**Inverse-cube sensitivity of threshold voltage to sheet thickness**

**Statement**

An undoped, long n-channel sheet of thickness t lies between two gates at a common voltage. Its electrons occupy one subband between hard walls. The threshold voltage V_th is the gate voltage at which the electron density per unit sheet area reaches a fixed value n_th. Then

dV_th/dt = −π²ħ²/(q m_z t³),  (1)

where q > 0 is the elementary charge and m_z is the confinement mass, defined by 1/m_z = w_zz. Here w_zz is the component of the inverse effective-mass tensor along the sheet normal z.

If t varies from device to device with mean t₀ and standard deviation σ_t, then to first order in σ_t

σ_V = π²ħ² σ_t/(q m_z t₀³).  (2)

For a thickness distributed uniformly between t₁ and t₂, the result to all orders in σ_t is

σ_V = π²ħ² σ_t/[q m_z (t₁t₂)^(3/2)].  (3)

For a sheet whose normal is [110], with six ellipsoidal valleys on the ⟨100⟩ axes and masses m_l > m_t, the lowest subband has

m_z = 2m_l m_t/(m_l + m_t).  (4)

**Premises and conventions**

P1. Each valley has a parabolic, ellipsoidal dispersion. The wave function vanishes at z = 0 and z = t. The sheet is wide enough in its plane for the in-plane wave vector to be continuous.

P2. The channel is long and the drain voltage is small, so the potential in the channel is set by the two gates. The sheet contains no dopants, and the insulators contain no fixed charge.

P3. The field of the mobile charge inside the sheet is dropped, so the conduction-band edge E_c is uniform across t. The voltage drop of this charge across the insulators is kept. Section 6 derives the first-order effect of the dropped field.

P4. One subband is occupied. If several equivalent valleys share its energy, they count together through a degeneracy g.

P5. The gate work function Φ_M, the electron affinity χ, the masses, the temperature T and the gate capacitance C per unit sheet area are independent of t. The two gates have the same work function and identical insulators, and C is the sum for both gates. Φ_M and χ are energies.

P6. Each device has one thickness throughout. Thickness is the only quantity that varies between devices.

The source Fermi level E_F is the zero of gate voltage, and μ = E_F − E_c.

**Proof**

**1. Subband energy, including a tilted valley**

Let x and y lie in the sheet, with y along a principal axis of the valley. Measured from E_c, the Hamiltonian at in-plane wave vector (k_x, k_y) is

H = (ħ²/2)[w_zz k_z² + 2w_xz k_x k_z + w_xx k_x² + w_yy k_y²], with k_z = −i∂/∂z.

Completing the square gives

H = (ħ²/2)[w_zz(k_z + κ)² + (w_xx − w_xz²/w_zz)k_x² + w_yy k_y²], with κ = k_x w_xz/w_zz.

Write the wave function as exp(−iκz)u(z). Then (k_z + κ) acting on it gives exp(−iκz)k_z u. The phase factor has modulus one, so u also vanishes at both walls. Hence u = √(2/t) sin(jπz/t) with j = 1, 2, …, and the subband bottoms are

E_j = ħ²w_zz j²π²/(2t²) = π²ħ²j²/(2m_z t²).  (5)

The tilt term w_xz alters the in-plane dispersion and leaves the subband bottoms unchanged. The in-plane masses follow from the same expression:

1/m_x = w_xx − w_xz²/w_zz and 1/m_y = w_yy.

Neither contains t.

**2. Density in the subband**

The constant-energy curves in the plane are ellipses. With two spin states and g valleys, the density of states per unit area is

D = g√(m_x m_y)/(πħ²).

It is constant above the subband bottom. Integrating the Fermi function from E₁ upwards gives

n = D k_B T ln{1 + exp[(μ − E₁)/(k_B T)]}.

Solving for μ,

μ = E₁ + k_B T ln{exp[n/(D k_B T)] − 1}.  (6)

At fixed n and T the second term is independent of t, because D is.

**3. Gate voltage**

The gate Fermi level lies at E_F − qV_G, so the vacuum level at the gate is E_F − qV_G + Φ_M. The vacuum level at the sheet surface is E_c + χ. Since the two gates and their insulators are identical (P5), each insulator carries half of the sheet charge on half of the total capacitance, and the voltage drop across it is qn/C. The electron energy is higher at the sheet by this drop times q:

E_c + χ − (E_F − qV_G + Φ_M) = q²n/C.

Therefore

qV_G = Φ_M − χ + μ + q²n/C.

Setting n = n_th and inserting (6) gives

V_th = (1/q){Φ_M − χ + E₁(t) + k_B T ln[exp(n_th/(D k_B T)) − 1]} + q n_th/C.  (7)

By P5 and the results above, E₁ is the one term that depends on t. Differentiating (5) for j = 1,

dV_th/dt = (1/q) dE₁/dt = −2E₁/(qt) = −π²ħ²/(q m_z t³).

This is (1). The minus sign means that a thinner sheet has a higher threshold.

**4. Spread of the threshold**

Write t = t₀ + σ_t ξ, where ξ is a bounded random variable of mean zero and variance one. For small σ_t, the Taylor expansion of (7) is

V_th(t) = V_th(t₀) + V_th′(t₀)σ_t ξ + O(σ_t²).

The remainder is uniformly bounded by a multiple of σ_t². Taking the standard deviation gives σ_V = |V_th′(t₀)|σ_t + O(σ_t²), which is (2) to first order. At fixed σ_t, halving t₀ multiplies this first-order spread by 8. At fixed relative spread σ_t/t₀, it multiplies the spread by 4.

For the uniform distribution the averages can be done in closed form:

⟨t⁻²⟩ = (1/t₁ − 1/t₂)/(t₂ − t₁) = 1/(t₁t₂),

⟨t⁻⁴⟩ = (t₁⁻³ − t₂⁻³)/[3(t₂ − t₁)] = (t₁² + t₁t₂ + t₂²)/(3t₁³t₂³).

The variance of t⁻² is therefore

⟨t⁻⁴⟩ − ⟨t⁻²⟩² = (t₂ − t₁)²/(3t₁³t₂³) = 4σ_t²/(t₁t₂)³,

because σ_t² = (t₂ − t₁)²/12. Taking the root and multiplying by π²ħ²/(2q m_z) gives (3). The cube is thus that of the geometric mean √(t₁t₂) of the two end thicknesses. Since t₁t₂ = t₀² − 3σ_t², equation (3) reduces to (2) as σ_t/t₀ tends to zero.

**5. Confinement mass for a [110] normal**

Take z along [110], x along [1−10] and y along [001]. For the valleys on the [100] axis, the inverse-mass tensor in the cubic axes is diagonal with entries 1/m_l, 1/m_t, 1/m_t. Projection on the new axes gives

w_zz = w_xx = (1/m_l + 1/m_t)/2,
w_xz = (1/m_l − 1/m_t)/2,
w_yy = 1/m_t.

The valleys on the [010] axis have the opposite sign of w_xz and the same remaining components. By (5), these four valleys share the subband bottoms set by m_z = 2m_l m_t/(m_l + m_t). Their in-plane masses are m_x = (m_l + m_t)/2 and m_y = m_t.

The two valleys on the [001] axis have w_zz = 1/m_t, hence confinement mass m_t and in-plane masses m_t and m_l. Since m_l > m_t implies 2m_l/(m_l + m_t) > 1, the fourfold group has the larger confinement mass. It therefore has the lower first subband, which proves (4) with g = 4.

**6. First-order effect of the charge inside the sheet**

Restore the field dropped in P3, and let E_c now denote the band edge at the two surfaces. The electron density per unit volume is n(1 − cos 2πs)/t with s = z/t. Let ε be the permittivity of the sheet. The electron potential energy U, measured from its surface value, obeys

d²U/dz² = −q²n(1 − cos 2πs)/(εt), with U = 0 at s = 0 and s = 1.

Its solution is

U = (q²nt/ε)[s(1 − s)/2 + (1 − cos 2πs)/(4π²)].

To first order in n, the subband rises by the average of U over the unperturbed density:

⟨U⟩ = (q²nt/ε)[1/12 + 1/(4π²) + 3/(8π²)] = λq²nt/ε, with λ = 1/12 + 5/(8π²).

The first two terms in the bracket come from the parabola and the third from the cosine part. Adding ⟨U⟩ to E₁ in (7) adds

+λq n_th/ε  (8)

to dV_th/dt. This contribution is positive and independent of t.

**7. Effect of a second subband**

Relax P4 and let subbands with bottoms E_i hold densities n_i(μ − E_i). With a prime on n_i for its derivative with respect to its argument, constancy of the total density gives

Σ n_i′(dμ/dt − dE_i/dt) = 0.

Hence

dV_th/dt = (1/q) Σ f_i dE_i/dt, with f_i = n_i′/Σ n_k′.  (9)

The slope is a weighted mean of the one-subband slopes. For a constant density of states D_i, the weight is proportional to D_i times the Fermi function at E_i.

**Numerical illustration: a fin with (110) sidewalls**

The sheet is a model silicon fin of width t₀ = 5 nm, tall enough for P1, with gates on both sidewalls. The assumed masses are m_l = 0.9 m_e and m_t = 0.2 m_e, where m_e is the free-electron mass. The temperature is 77 K, and threshold is set at n_th = 10¹¹ cm⁻² per sidewall-plane area, counted once for the whole width. The results below belong to this model.

Equation (4) gives the mass of the lowest valleys:

m_z = 0.327 m_e.

Equation (5) then gives E₁ = 46.0 meV, and (1) gives

dV_th/dt = −18.4 mV/nm.

Let the width be uniformly distributed within ±0.3 nm of its mean, so that σ_t = 0.173 nm. The first-order formula (2) gives σ_V = 3.184 mV. The closed form (3) gives

σ_V = 3.201 mV.

The closed form (3) rises above the straight inverse-cube line of (2) as the mean width shrinks, when the width varies by ±1 nm. For the model's ±0.3 nm, (3) itself stays close to a straight line. The curves show σ_V against t₀ on logarithmic axes, with each half-range held fixed and the masses kept at m_l = 0.9 m_e and m_t = 0.2 m_e.

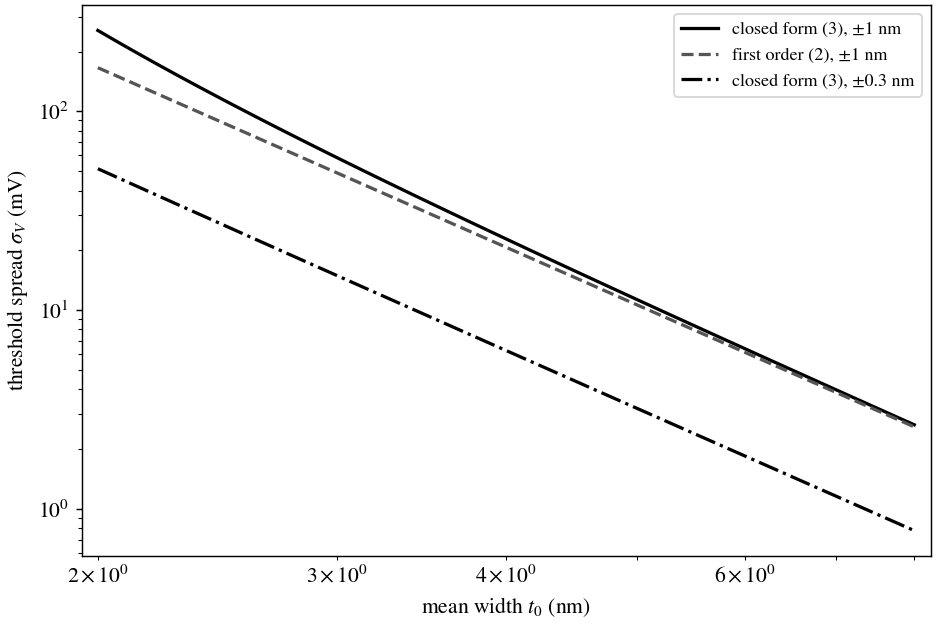

Two premises can be checked with the formulas above.

- **One subband.** The first subband of the [001] valleys lies 29.2 meV above the ground subband. It is the second lowest in the model. Its weight in (9) is 0.794 percent, and the slope with both subbands is −18.5 mV/nm.
- **Field inside the fin.** The static dielectric constant of silicon is 11.7 at 300 K (compiled value, Ioffe Institute). The model adopts this value at 77 K. The term (8) is then +0.227 mV/nm, which is 1.23 percent of the magnitude of (1).

Under premises P1 to P6, the width variation of this model fin therefore gives a threshold spread of 3.20 mV.